QUESTION

An array of 1000 identical copper rings lies in a wiring layer. The rings are electrically isolated, circular and flat. Each has circumference L = 4000 nm and a cross-section of 40 nm by 40 nm. One ring is modelled by N mobile electrons of mass m and charge −e, with e > 0. Their density is an assumed n₃ = 8 × 10²² cm⁻³, so currents and moments calculated from it belong to the model.

Premises. The coordinate x runs along the circumference and has period L; the curvature of the ring is neglected in the Hamiltonian. The electrons feel a static potential U(r) from ions, impurities and walls, and they repel each other through a potential V that depends on their positions. Both may have any strength and shape. A prescribed static vector potential may be present. Spin–orbit coupling is left out. N is fixed, because the rings are isolated.

(a) Show that the equilibrium current I round a ring obeys |I| ≤ I_b with I_b = e n h/(2mL), where n = N/L is the number of electrons per length. [8 marks]

(b) Find I_b and the largest orbital magnetic moment that the current round a ring can have. [4 marks]

(c) One condition is changed at a time. Predict the sign of the response by reasoning, then calculate its size. [18 marks]
  1. The same wire is formed into half as many rings, each of twice the circumference.
  2. Each ring is replaced by one of circumference 2L with the same N and the same n₃.
  3. A free-standing ring is warmed by 10 K from 293 K.
  4. A free-standing ring is put under a hydrostatic pressure of 0.1 GPa.
  5. The repulsion between electrons, or the disorder, is made stronger.
  6. A ring of the same L holds a single electron and encloses a magnetic flux of 0.4 h/e. The flux is halved; or the electron is warmed; or a barrier is raised.

SOLUTION

(a) The bound

Step 1: the current. Let π_j = p_j + eA_x(r_j) be the kinetic momentum of electron j along x, and let P be the equilibrium mean of Π = Σ π_j. Integrating the current over x gives −eP/m. In equilibrium no charge piles up anywhere, so the current is the same through every cross-section. Hence

  I = −eP/(mL).

Step 2: the boost. Multiply the wave function by

  G = exp(2πi Σ x_j/L).

This factor is unchanged when any x_j grows by L, so the new function is again single-valued on the ring. It is symmetric in the electrons, so the antisymmetry survives. Each electron gains the momentum h/L:

  G†π_jG = π_j + h/L.

U, V and the transverse kinetic energy commute with G. Only the kinetic energy along x changes, and squaring the shifted momenta gives

  G†HG = H + (h/L)Π/m + N h²/(2mL²).

Step 3: the ground state. The boosted ground state is an admissible trial state, so its mean energy is not below the ground-state energy:

  (h/L)P/m + N h²/(2mL²) ≥ 0, hence P ≥ −N h/(2L).

The opposite boost, with G† in place of G, gives P ≤ +N h/(2L). Together,

  |P| ≤ N h/(2L).

A boost by s quanta per electron, with s a positive integer, gives |P| ≤ sN h/(2L). The choice s = 1 is therefore the sharpest of these conditions.

Step 4: finite temperature. Let ρ be the canonical state at temperature T. By the Gibbs variational principle, no state σ has a smaller value of Tr(σH) − TS(σ) than ρ has. Take σ = GρG†. A unitary change leaves the entropy S as it was, so the difference is again (h/L)P/m + N h²/(2mL²), now with the thermal mean P. The same bound follows.

Step 5: the result. Inserting the bound on |P| into the current gives

  |I| ≤ I_b = eNh/(2mL²) = e n h/(2mL).

At fixed n the bound vanishes as 1/L when the ring grows. For small changes the two forms read

  δI_b/I_b = δN/N − 2 δL/L = δn/n − δL/L.

The first form is the convenient one when the electrons are trapped on the ring, the second when the wire is kept and its length is chosen.

Marks: current 1, boost and single-valuedness 2, energy change 2, both signs 1, finite temperature 1, result 1.

(b) Reference values

The model ring holds N = n₃ × cross-section × L = 5.12 × 10⁸ electrons. The bound is

  I_b = 1.86 mA.

This is a ceiling on the equilibrium current. The actual current may lie anywhere below it, zero included.

A flat circular ring encloses the area L²/(4π), so the orbital moment due to the current round the ring is at most

  μ_b = I_b L²/(4π) = N eh/(8πm) = N μ_B/2,

with the Bohr magneton μ_B = eh/(4πm). The circumference has cancelled: the bound amounts to half a Bohr magneton per electron on average, whatever the size of the ring. For the model ring μ_b = 2.56 × 10⁸ μ_B.

Marks: current 2, moment 2.

(c) Responses

Change 1: half as many rings, each twice as long

Reasoning. The wire is the same, so n is unchanged. The momentum quantum h/L is halved, and with it the largest mean momentum per electron. The current bound must fall. The moment bound counts electrons, and the array as a whole has kept all of them, so the moment bound of the array should not respond.

Calculation. With n fixed, I_b is proportional to 1/L:

  I_b → I_b/2 = 0.932 mA.

Each new ring holds 2N electrons, so its moment bound doubles to N μ_B. There are half as many rings, and the moment bound of the array, the sum of the bounds of its rings, is

  (1000/2) × N μ_B = 1000 × N μ_B/2,

the value before the change.

Answer: current bound down by a factor 2; moment bound of a ring up by a factor 2; moment bound of the array unchanged. [3 marks]

Change 2: twice as long, with the same number of electrons

Reasoning. Two things now act in the same direction. The momentum quantum is halved as before, and the electrons are also spread over twice the length, so fewer of them pass a given cross-section at a given velocity. The current bound must fall further than in Change 1. The moment bound depends on N alone and must stay.

Calculation. With N fixed, I_b is proportional to 1/L²:

  I_b → I_b/4 = 0.466 mA.

At unchanged n₃ the cross-section has been halved. The bound on the current density, I_b divided by the cross-section, therefore falls by a factor 2. Change 1 gives the same factor, since this bound equals e n₃h/(2mL) and contains neither the cross-section nor N.

Answer: current bound down by a factor 4; moment bound unchanged. [3 marks]

Change 3: warming by 10 K

Reasoning. Temperature can enter in two ways. The first is the thermal occupation of excited states. Step 4 shows that it leaves the bound where it was, for given N and L. The second is the expansion of the ring. The electrons stay on the ring while L grows, so this is a small version of Change 2, and the bound must fall.

Calculation. The linear expansion coefficient of copper is α = 16.5 ppm/K (compiled value, Kaye and Laby Online, NPL, at 293 K); it is taken as constant over the interval. Then δL/L = αΔT, and to first order

  δI_b/I_b = −2αΔT = −0.0330 %.

The assumed density does not enter this ratio. For the model ring the bound drops by 615 nA.

The factor 2 has two equal sources: one αΔT comes from the smaller momentum quantum, the other from the smaller n = N/L. An answer of −αΔT has held n fixed and would require electrons to enter the ring.

Answer: down, by 2αΔT. [3 marks]

Change 4: a pressure of 0.1 GPa

Reasoning. Pressure on all faces shortens the ring, while N is fixed. The momentum quantum grows and the electrons are packed more closely along x. Both raise the bound.

Calculation. Copper is cubic. Under hydrostatic pressure p its three normal strains are equal; call them η. Hooke's law for each axis reads

  −p = C₁₁η + C₁₂η + C₁₂η, hence η = −p/(C₁₁ + 2C₁₂).

The strain is the same in every direction, so a polycrystalline ring, whatever the orientation of its grains, shrinks uniformly and δL/L = η. With C₁₁ = 168.3 GPa and C₁₂ = 121.2 GPa (compiled values listed by D. N. Blaschke, room temperature), C₁₁ + 2C₁₂ = 410.7 GPa. To first order

  δI_b/I_b = +2p/(C₁₁ + 2C₁₂) = +0.0487 %.

For the model ring the bound rises by 908 nA. The constant C₄₄ is not needed, because no shear strain arises.

Changes 3 and 4 have opposite signs, so a pressure exists that undoes the warming. Setting the sum of the two strains to zero gives

  p₀ = αΔT(C₁₁ + 2C₁₂) = 67.8 MPa.

This is less than the applied 0.1 GPa. A ring that is both warmed and compressed as stated therefore has a higher bound than at the start, by 293 nA in the model.

Answer: up, by 2p/(C₁₁ + 2C₁₂). [3 marks]

Change 5: stronger repulsion or disorder

Reasoning. The boost changes the phase of the wave function and leaves every electron where it was. An energy that depends on positions alone cannot notice it.

Calculation. G†(U + V)G − (U + V) = 0. Neither U nor V appears in the energy difference of Step 2, and so neither appears in I_b. The mass in I_b is the electron mass m of the kinetic energy, even when U is a lattice potential that gives the bands a different effective mass.

Answer: the response of the bound is zero. The current itself may change, as Change 6 shows. [2 marks]

Change 6: one electron in a ring with flux

Set-up. Write the flux as Φ = φh/e with φ = 0.4, and choose A_x = Φ/L. Without a barrier the states are plane waves labelled by an integer k, with

  π = (h/L)(k + φ), energy = ε(k + φ)², ε = h²/(2mL²).

For N = 1 the bound reads |P| ≤ h/(2L), or 3.64 pA. Flux, temperature and barrier are absent from it, so the bound does not respond to any of the three changes. The current does. At the start, at zero temperature and without a barrier, the electron occupies k = 0. Its momentum is φh/L, and the current is 2φ times the bound, 2.91 pA.

(i) Flux halved. Reasoning: k = 0 remains the lowest state, and its momentum is proportional to φ, so the current falls. Calculation: it falls by a factor 2, to 1.46 pA.

In the other direction, the current rises with φ and approaches the bound as φ → 1/2. The same holds for an odd number N of spinless electrons without interaction or barrier. For 0 ≤ φ < 1/2 they fill k = −(N−1)/2 to (N−1)/2, the labels k cancel in the sum, and P = Nφh/L approaches Nh/(2L). No smaller bound can therefore hold under the stated premises.

(ii) Electron warmed. Reasoning: the next state above k = 0 is k = −1. Its momentum is −(1 − φ)h/L, opposite to that of the ground state. Warming moves weight into it, so the two contributions partly cancel and the current should fall.

Calculation: take an assumed temperature with k_BT = 0.2 ε, which is 0.218 mK for this ring. The thermal mean is

  P = (h/L) Σ (k + φ) w_k / Σ w_k, w_k = exp[−ε(k + φ)²/(k_BT)].

Summing k from −7 to 7 gives P = 0.131 h/L, a current of 0.955 pA.

(iii) Barrier raised. Reasoning: at zero temperature a barrier mixes plane waves. The wave nearest in energy to k = 0 is again k = −1, with opposite momentum. The current should fall.

Calculation: take the potential energy 2uε cos(2πx/L) with an assumed u = 0.1. It couples neighbouring values of k with strength uε. Let E be the lowest eigenvalue of the resulting matrix. By the Hellmann–Feynman theorem dE/dφ = 2ε⟨k + φ⟩, so

  P = (h/L) × (1/(2ε)) dE/dφ.

Keeping k from −7 to 7 gives P = 0.257 h/L, a current of 1.87 pA.

Answer: the current falls in all three cases, while the bound stays at 3.64 pA. [4 marks]

Flux φ is varied from 0 to 1/2 for one electron in the ring of L = 4000 nm, and the size of the current is plotted without warming or barrier, with warming alone (k_BT = 0.2 ε) and with a barrier alone (u = 0.1). The first curve climbs in a straight line towards the bound as φ → 1/2, whereas the other two pass through a maximum and return to zero there. All three stay below the same horizontal line for φ < 1/2.

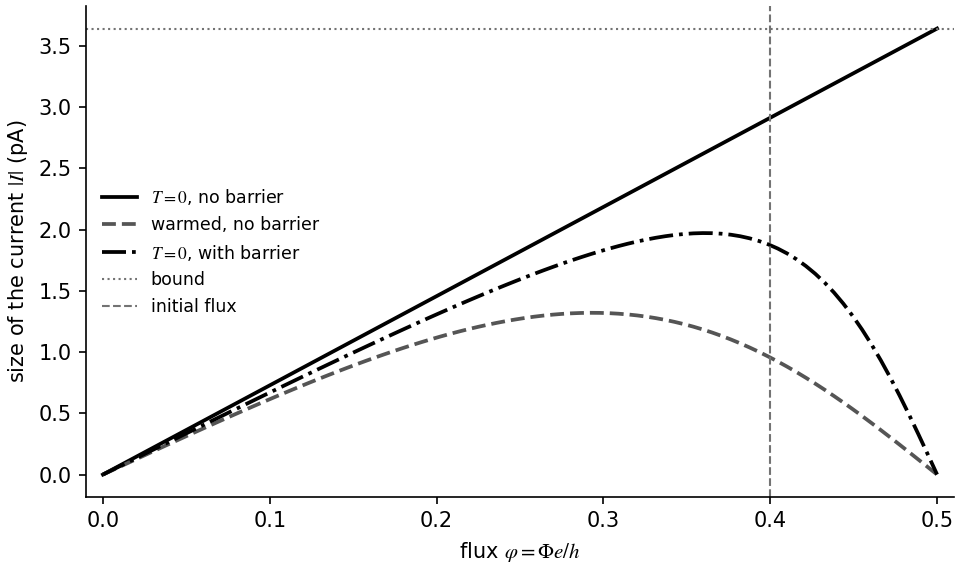

SUMMARY OF RESPONSES OF THE BOUND I_b

  1. L doubled, n fixed: factor 1/2
  2. L doubled, N fixed: factor 1/4
  3. Warming, N fixed: relative change −2αΔT
  4. Pressure, N fixed: relative change +2p/(C₁₁ + 2C₁₂)
  5. Repulsion or disorder: no change
  6. Flux, electron temperature or barrier, at given L and N: no change

All six follow from I_b = eNh/(2mL²): a change acts on the bound through N and L, and through nothing else in the model.